Replica shrinkage reduces width error but not placement error

Statement

Let the centre of a line fluctuate with standard deviation σ_c and its width with standard deviation σ_w. Let every cross-section of the line contract about its own centre by one common factor s, with 0 < s ≤ 1. Then the width error becomes sσ_w and the centre error remains σ_c. If centre and width are uncorrelated, each edge has the variance

σ_e²(s) = σ_c² + s²σ_w²/4.  (1)

The placement error σ_c is therefore a floor below which no choice of s brings the edge error. If centre and width are correlated, the right side of (1) is the mean of the two edge variances, and the floor holds for the rougher edge.

Problems 1 to 4 prove these statements. Problems 5 to 7 extend them to spaces, tolerances and a fluctuating factor. Problem 8 applies them to alumina replicas of poly(methyl methacrylate) (PMMA) lamellae.

Conventions

The lines run along y, and x is measured across them in a frame fixed to the substrate. The walls are vertical, so a cross-section is described by its left edge x_L and its right edge x_R. Its centre and width are

c = (x_L + x_R)/2,  w = x_R − x_L.

The line before contraction is the template, the line after it is the replica, and a prime marks the replica. Angle brackets denote an average over an ensemble of cross-sections with finite second moments. The means are c₀ = ⟨c⟩ and w₀ = ⟨w⟩, and the deviations are u = c − c₀ and v = w − w₀. We write

σ_c² = ⟨u²⟩,  σ_w² = ⟨v²⟩,  K = ⟨uv⟩,

and take σ_c and σ_w to be positive. An error is one standard deviation, and placement error means the error of the centre. The design positions of the replica edges are their mean positions, so the design already allows for the change of mean width.

Problem 1. From two edges to centre and width

The template edges have variances σ_L² and σ_R² and covariance C. Show that

σ_c² = (σ_L² + σ_R² + 2C)/4,
σ_w² = σ_L² + σ_R² − 2C,
K = (σ_R² − σ_L²)/2.  (2)

Deduce that centre and width are uncorrelated when the statistics of the line are mirror symmetric. Show that in this case, with edge error σ₀ and edge correlation coefficient ρ = C/σ₀²,

σ_c² = σ₀²(1 + ρ)/2,  σ_w² = 2σ₀²(1 − ρ).  (3)

Solution. Let a and b be the deviations of the left and right edges from their means. Then u = (a + b)/2 and v = b − a. Squaring and averaging gives the first two lines of (2). In the product uv = (b² − a²)/2 the mixed terms cancel, and its average is the third line.

Thus K vanishes when the two edges have equal variances. A reflection about the mean centre turns a into −b and b into −a. If it leaves the statistics unchanged, then ⟨a²⟩ = ⟨b²⟩ and K = 0, whatever the correlation between the edges. Inserting σ_L = σ_R = σ₀ and C = ρσ₀² into (2) gives (3).

Problem 2. Contraction about the local centre

Each point of a cross-section moves according to

x′ = c + s(x − c),  (4)

where c is the centre of that same cross-section. Show that the placement error and the relative width error are unchanged, that the width error becomes sσ_w, and that the replica edges have the variances and covariance

σ_L′² = σ_c² + s²σ_w²/4 − sK,
σ_R′² = σ_c² + s²σ_w²/4 + sK,
C′ = σ_c² − s²σ_w²/4.  (5)

Solution. The template edges lie at c − w/2 and c + w/2. The map (4) sends them to

x_L′ = c − sw/2,  x_R′ = c + sw/2.

Their midpoint is c′ = c and their distance is w′ = sw. The first equality holds for each cross-section separately, so the whole centre line c(y) passes into the replica unchanged, and with it σ_c. The second gives the mean width sw₀ and the width error σ_w′ = sσ_w. The ratio of these two is σ_w/w₀, as in the template.

The edge deviations of the replica are

a′ = u − sv/2,  b′ = u + sv/2.  (6)

Averaging a′², b′² and a′b′ gives (5). For K = 0 both variances reduce to (1).

The fixed local centre is the premise that protects σ_c. A contraction of the whole pattern about one origin, x′ = sx, would give c′ = sc and so multiply σ_c by s, but it would multiply the pitch by s as well. The map (4) keeps the pitch.

Problem 3. The floor

Take K = 0, so that σ_e(1) = σ₀. Show the following.

(a) The edge error decreases as s decreases and stays above σ_c. Its fractional reduction is less than 1 − √[(1 + ρ)/2].

(b) For s < 1 the edge error falls by a smaller fraction than the width error.

(c) A target edge error σ_t ≤ σ_c cannot be met. A target with σ_c < σ_t ≤ σ₀ is met for s ≤ s_t, where

s_t = 2√(σ_t² − σ_c²)/σ_w.  (7)

(d) The correlation coefficient of the replica edges is

ρ′ = (4σ_c² − s²σ_w²)/(4σ_c² + s²σ_w²).  (8)

Solution. (a) Differentiating (1) gives dσ_e/ds = sσ_w²/(4σ_e), which is positive. The second term of (1) is positive and tends to zero with s, so σ_e exceeds σ_c and approaches it as s → 0. By (3), σ_c/σ₀ = √[(1 + ρ)/2]. The reduction 1 − σ_e/σ₀ is therefore less than the stated bound.

(b) Since σ₀² = σ_c² + σ_w²/4, equation (1) gives

σ_e²(s) − s²σ₀² = (1 − s²)σ_c² > 0.

Hence σ_e/σ₀ > s, whereas σ_w′/σ_w = s.

(c) The condition σ_e ≤ σ_t reads s²σ_w²/4 ≤ σ_t² − σ_c². For σ_t ≤ σ_c the right side is not positive, and no s > 0 satisfies it. Otherwise solving for s gives (7).

(d) Dividing C′ from (5) by σ_e² gives (8). As s decreases, the numerator grows and the denominator shrinks, and ρ′ tends to 1. In that limit (6) gives a′ = b′ = u: both edges follow the centre line of the template.

Problem 4. Correlated centre and width

Let κ = K/(σ_cσ_w) be different from zero. Show that one edge can fall below σ_c, but that the other then lies above it, and that for any κ

(σ_L′² + σ_R′²)/2 = σ_c² + s²σ_w²/4.  (9)

Solution. Completing the square in (5) gives

σ_L′² = σ_c²(1 − κ²) + (sσ_w/2 − κσ_c)²,
σ_R′² = σ_c²(1 − κ²) + (sσ_w/2 + κσ_c)².

Take κ > 0; the opposite sign exchanges the edges. The left edge has its least variance, σ_c²(1 − κ²), at s = 2κσ_c/σ_w, provided this value does not exceed 1. That variance lies below σ_c². At the same s the right edge has the variance σ_c²(1 + 3κ²), which lies above it.

Adding the two variances in (5) cancels K and gives (9). The larger of two numbers is at least their mean, so the rougher edge has an error above σ_c for every s and every κ.

Equation (9) can also be written σ_c² = (σ_L′² + σ_R′²)/2 − σ_w′²/4. The floor thus follows from the edge and width errors of the replica without knowledge of s.

Problem 5. Pitch and spaces

Two neighbouring lines, 1 on the left and 2 on the right, have the same σ_c, σ_w and w₀, and their mean centres are a pitch p apart. Their centres have the correlation coefficient r_c and their widths r_w. Each centre is uncorrelated with both widths. Show that the local pitch and the space between the replica lines have the variances

σ_p² = 2σ_c²(1 − r_c),
σ_g² = 2σ_c²(1 − r_c) + s²σ_w²(1 + r_w)/2.  (10)

Solution. The local pitch is c₂ − c₁, which (4) leaves unchanged. Its variance is ⟨(u₂ − u₁)²⟩ = 2σ_c² − 2r_cσ_c².

The space runs from the right edge of line 1 to the left edge of line 2:

g = (c₂ − c₁) − s(w₁ + w₂)/2.

Its mean is p − sw₀. The two terms are uncorrelated by premise, so their variances add. With ⟨(v₁ + v₂)²⟩ = 2σ_w²(1 + r_w), this gives the second line of (10). The pitch error σ_p is therefore the floor of the space error.

Problem 6. Edges within a tolerance

Let P(s) be the probability that at least one edge of a cross-section lies farther than a tolerance t from its design position. Show that, for any joint distribution of u and v, P(s) is at least the probability of |u| > t. Show that for independent Gaussian u and v

P(s) = erfc(z₀/√2) + √(2/π) ∫ exp(−z²/2) erfc[(t − sσ_w z/2)/(√2 σ_c)] dz,  (11)

where the integral runs from 0 to z₀ = 2t/(sσ_w) and erfc is the complementary error function. Show also that the limit for s → 0 is

P₀ = erfc[t/(√2 σ_c)].  (12)

Solution. In one of the two deviations (6), the terms u and sv/2 add with the same sign. The larger displacement is therefore

max(|a′|, |b′|) = |u| + s|v|/2.

This is at least |u| in every cross-section. A cross-section whose centre is out of tolerance thus has an edge out of tolerance for every s, which proves the bound.

For the Gaussian case put z = |v|/σ_w, which has the density √(2/π) exp(−z²/2) for z ≥ 0. If z > z₀, the width term alone exceeds t; the probability of this is the first term of (11). If z < z₀, the tolerance is exceeded when |u| > t − sσ_w z/2, and the probability of that is the erfc factor in the integrand. Averaging over z gives (11). As s → 0, z₀ grows without bound, the first term vanishes, and the erfc factor tends to the constant (12). The density integrates to 1, so P tends to P₀.

Problem 7. A factor that fluctuates

Let each cross-section contract about its centre by its own factor S, with mean s and standard deviation σ_s, independent of u and v. Show that the floor is unchanged, that

σ_w′² = s²σ_w² + σ_s²(w₀² + σ_w²),  (13)

and that the width error is reduced when

σ_s < σ_w √[(1 − s²)/(w₀² + σ_w²)].  (14)

Solution. The centre is still c′ = c, and the width is w′ = Sw. Independence gives ⟨w′⟩ = sw₀ and ⟨w′²⟩ = (s² + σ_s²)(w₀² + σ_w²). Subtracting the square of the mean gives (13), and solving σ_w′ < σ_w for σ_s gives (14).

The covariance of centre and width is ⟨uSw⟩ = sK. For K = 0 each edge therefore has the variance σ_c² + σ_w′²/4, with σ_w′² from (13). Scatter in the factor adds to the width term and leaves σ_c² as it is.

Problem 8. Alumina replicas of PMMA lamellae

Consider a model of a block copolymer film with upright PMMA lamellae. Alumina is introduced uniformly into these lamellae and nowhere else. The polymer is then removed, and the alumina of each cross-section consolidates into a line with vertical walls, without moving its centre and without transport along y. All parameters are assumed, and the results belong to this model.

The template has an assumed pitch p = 28 nm and mean PMMA width w₀ = 14 nm. It is mirror symmetric, with assumed edge error σ₀ = 1.0 nm and edge correlation ρ = 0.3. Its fluctuations are jointly Gaussian and obey the premises of Problem 5, with assumed r_c = 0.5 and r_w = 0. The loading φ is the volume of consolidated alumina per volume of PMMA lamella, with an assumed value of 0.3. The replica height is an assumed fraction η = 0.5 of the template height.

(a) Find s and the width, edge and space errors of the replica.

(b) Find the loadings that meet edge error targets of 0.85 nm and 0.75 nm.

(c) For a tolerance t = 2.5 nm, compare the template, the replica and a second replica with an assumed loading of 0.2 and the same η.

(d) Find the effect of an assumed relative standard deviation of 0.05 in the local loading of the first replica, independent of u and v.

Answer. With s = 0.60, the width error falls by 40 % and the edge error by 12 %, while the placement error stays at 0.806 nm. The first target needs a loading of at most 0.228. The second cannot be met by any loading.

Solution. (a) A slice of lamella with width w, height H and length dy holds the alumina volume φwH dy. After consolidation this volume is w′ηH dy. Equating the two gives

s = φ/η = 0.60.

The factor does not depend on w, so the map (4) applies. Mirror symmetry gives K = 0, and (3) gives σ_c = 0.806 nm and σ_w = 1.18 nm.

The mean width falls from 14 nm to 8.40 nm and the width error to 0.710 nm. The relative width error is 8.45 % before and after. By (1) the edge error falls from 1.0 nm to 0.881 nm, and the centre accounts for 83.8 % of the remaining edge variance. By Problem 3(a), no factor reduces the edge error by more than 19.4 %.

The plot below shows the width, edge and placement errors against s for σ₀ = 1.0 nm and ρ = 0.3, with the template at s = 1 and the replica marked at s = 0.60. As s decreases, the width error falls in proportion to s and tends to zero. The edge error (1) levels off at the placement error of 0.806 nm, which is the same for every s.

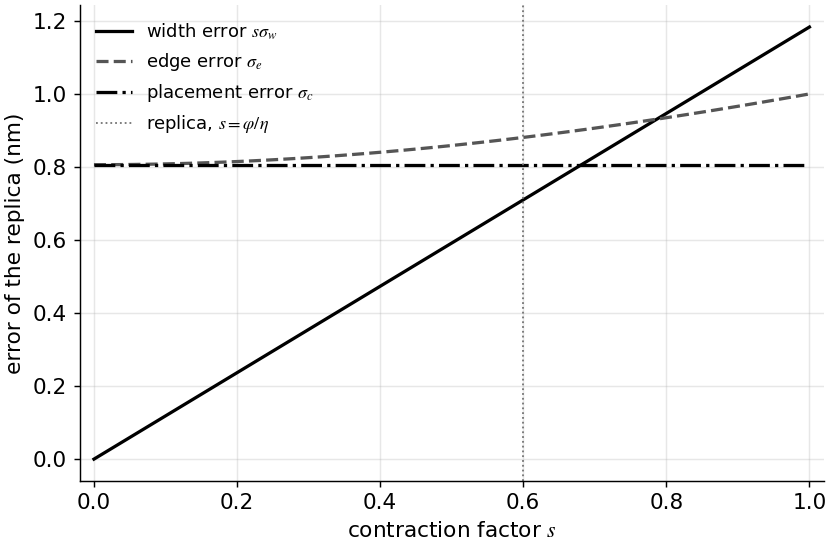

By (10) the space error falls from 1.16 nm to 0.950 nm. Its floor is the unchanged pitch error of 0.806 nm.

(b) The target of 0.85 nm lies above σ_c. Equation (7) gives s_t = 0.455, so the loading must not exceed ηs_t = 0.228. The mean width is then at most 6.37 nm.

The target of 0.75 nm lies below σ_c and is out of reach for every loading. Meeting it requires a different template. At s = 0.60 and unchanged σ_w, equation (1) demands a placement error of at most √(σ_t² − s²σ_w²/4) = 0.661 nm.

(c) Equations (1), (8), (11) and (12) give the following values.

Case | s | Mean width (nm) | Width error (nm) | Edge error (nm) | Edge correlation | P (%)
Template | 1 | 14 | 1.18 | 1.0 | 0.3 | 2.43
Replica | 0.60 | 8.40 | 0.710 | 0.881 | 0.675 | 0.830
Second replica | 0.40 | 5.60 | 0.473 | 0.840 | 0.841 | 0.486
Limit s → 0 | 0 | 0 | 0 | 0.806 | 1 | 0.193

The fraction of cross-sections out of tolerance falls with s. It stays above 0.193 %, the fraction whose centres were already out of tolerance in the PMMA template.

(d) At fixed η the local factor is proportional to the local loading, so σ_s = 0.0300. This is below the limit of 0.0674 set by (14), and the replica still has a smaller width error than the template. Equation (13) gives a width error of 0.826 nm in place of 0.710 nm. The edge error becomes 0.906 nm in place of 0.881 nm, and the placement error remains 0.806 nm.